# Late, or never level?

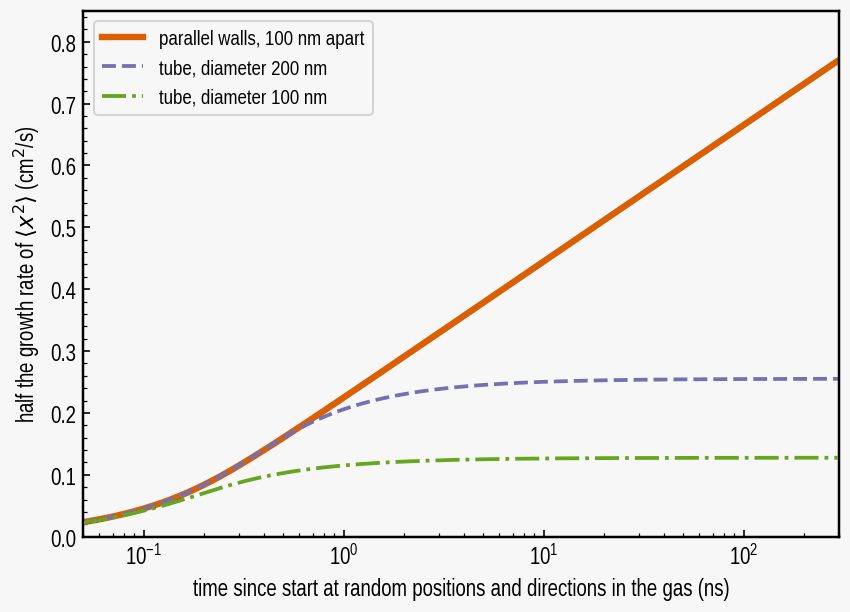

**Mara:** The orange curve is just slow to settle. A slit 100 nm wide has a hydraulic diameter of 200 nm, and it does follow the dashed tube at first. It will find its own plateau.

**Jonas:** Then its gains should shrink. Compare 1 to 10 ns with 10 to 100 ns.

**Mara:** About 0.22 cm²/s each time. The dashed curve gains 0.04, then almost nothing. But a straight stretch could still bend later.

## Who is still contributing?

**Jonas:** Not in this model: infinite walls, no gas collisions, one speed of 383 m/s. Each wall hit re-emits by the cosine law and erases the memory of direction. So the curve can be raised at time $t$ only by molecules that haven't yet hit a wall.

**Mara:** Those become rare in both shapes.

**Jonas:** At different rates. In a tube they must fly close to one axis, so their share falls as $1/t^2$, and the sum converges. Between walls they need only stay near a plane. Their share is $w/(2vt)$, with $w$ the gap and $v$ the speed, and $1/t$ sums to a logarithm.

**Mara:** At 100 ns that's one molecule in about 770, carrying the whole rise. So no plateau, until gas collisions or the trench's ends cut those flights short.